\section*{Thickness taper of a released SiGe sheet}

\subsection*{Problem}

A model SiGe sheet of width $W=40\,\mathrm{nm}$ and initial thickness $d_0=6\,\mathrm{nm}$ lies between two sacrificial Si layers. An etchant removes both Si layers from both long edges at once. In each layer the two etch fronts are vertical planes, which advance at the assumed constant speed $v=0.5\,\mathrm{nm/s}$. From the moment a front passes, the bared SiGe face recedes vertically at the rate $v/S$, with the assumed selectivity $S=50$. An inert liner protects the side walls of the sheet. The fractional overetch $o$ is the etching time after the fronts meet, divided by the time until they meet.

\begin{enumerate}
\item[(a)] For $o=0.3$, find the final thickness at the edge and at the centre, the taper (centre minus edge), and the mean thickness.
\item[(b)] Find the same edge and centre thicknesses and the taper for $o=0.6$.
\item[(c)] Which selectivity keeps the taper at or below $0.5\,\mathrm{nm}$?
\end{enumerate}

\subsection*{Solution}

\textbf{Result.} Let $x$ be the distance from the nearer edge, $0\le x\le W/2$. The total thickness removed from the two faces is
\begin{equation}
\ell(x)=\frac{W(1+o)-2x}{S},
\end{equation}
provided that $W(1+o)/S<d_0$, so that the sheet survives everywhere. The taper is
\begin{equation}
\Delta=\ell(0)-\ell(W/2)=\frac{W}{S},
\end{equation}
independent of both $o$ and $v$.

\textbf{Proof.} Each front travels $W/2$ before the fronts meet, so the clearing time $t_c$ and the total time $t_f$ are
\begin{equation}
t_c=\frac{W}{2v},\qquad t_f=(1+o)\,\frac{W}{2v}.
\end{equation}
The faces at $x$ are bared at time $x/v$ and recede until $t_f$. The two faces together lose
\begin{equation}
\ell(x)=2\int_{x/v}^{t_f}\frac{v}{S}\,dt
=\frac{2v}{S}\left(t_f-\frac{x}{v}\right)
=\frac{W(1+o)-2x}{S}.
\end{equation}
Hence $\ell(0)=W(1+o)/S$ and $\ell(W/2)=Wo/S$. Their difference is $W/S$. Averaging over the half-width gives
\begin{equation}
\bar\ell=\frac{2}{W}\int_0^{W/2}\ell(x)\,dx=\frac{W(1+2o)}{2S}.
\end{equation}

\textbf{(a)} The fronts meet after $t_c=40\,\mathrm{s}$, and etching ends at $t_f=52\,\mathrm{s}$. The losses are
\begin{align}
\ell(0)&=\frac{(40\,\mathrm{nm})(1+0.3)}{50}=1.04\,\mathrm{nm},\\
\ell(W/2)&=\frac{(40\,\mathrm{nm})(0.3)}{50}=0.240\,\mathrm{nm}.
\end{align}
Subtracting them from $d_0$ leaves $4.96\,\mathrm{nm}$ at the edge and $5.76\,\mathrm{nm}$ at the centre. The taper is $\Delta=0.800\,\mathrm{nm}$. The mean loss is $\bar\ell=0.640\,\mathrm{nm}$, which leaves a mean thickness of $5.36\,\mathrm{nm}$.

\textbf{(b)} With $o=0.6$ the losses are $1.28\,\mathrm{nm}$ at the edge and $0.480\,\mathrm{nm}$ at the centre. The remaining thicknesses are $4.72\,\mathrm{nm}$ and $5.52\,\mathrm{nm}$. The taper is again $0.800\,\mathrm{nm}$: the longer overetch thins every point of the sheet by the same further $0.240\,\mathrm{nm}$.

\textbf{(c)} The condition $W/S\le\Delta_{\max}$ gives
\begin{equation}
S\ge\frac{W}{\Delta_{\max}}
=\frac{40\,\mathrm{nm}}{0.5\,\mathrm{nm}}=80.
\end{equation}
At fixed width, the taper in this model is therefore reduced by raising the selectivity, while a change of overetch shifts the thickness uniformly.

The two thickness profiles for $S=50$ run parallel, the one with the longer overetch lying lower, whereas the profile for $S=80$ rises less steeply from edge to centre. Plotted is the final thickness $d_0-\ell(x)$ from the edge to the centre of the sheet, with $W=40\,\mathrm{nm}$ and $d_0=6\,\mathrm{nm}$ held fixed.

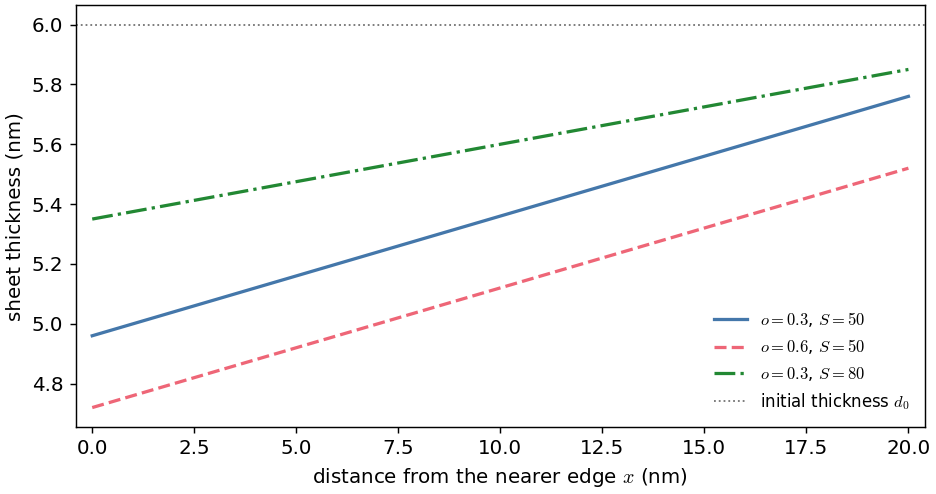

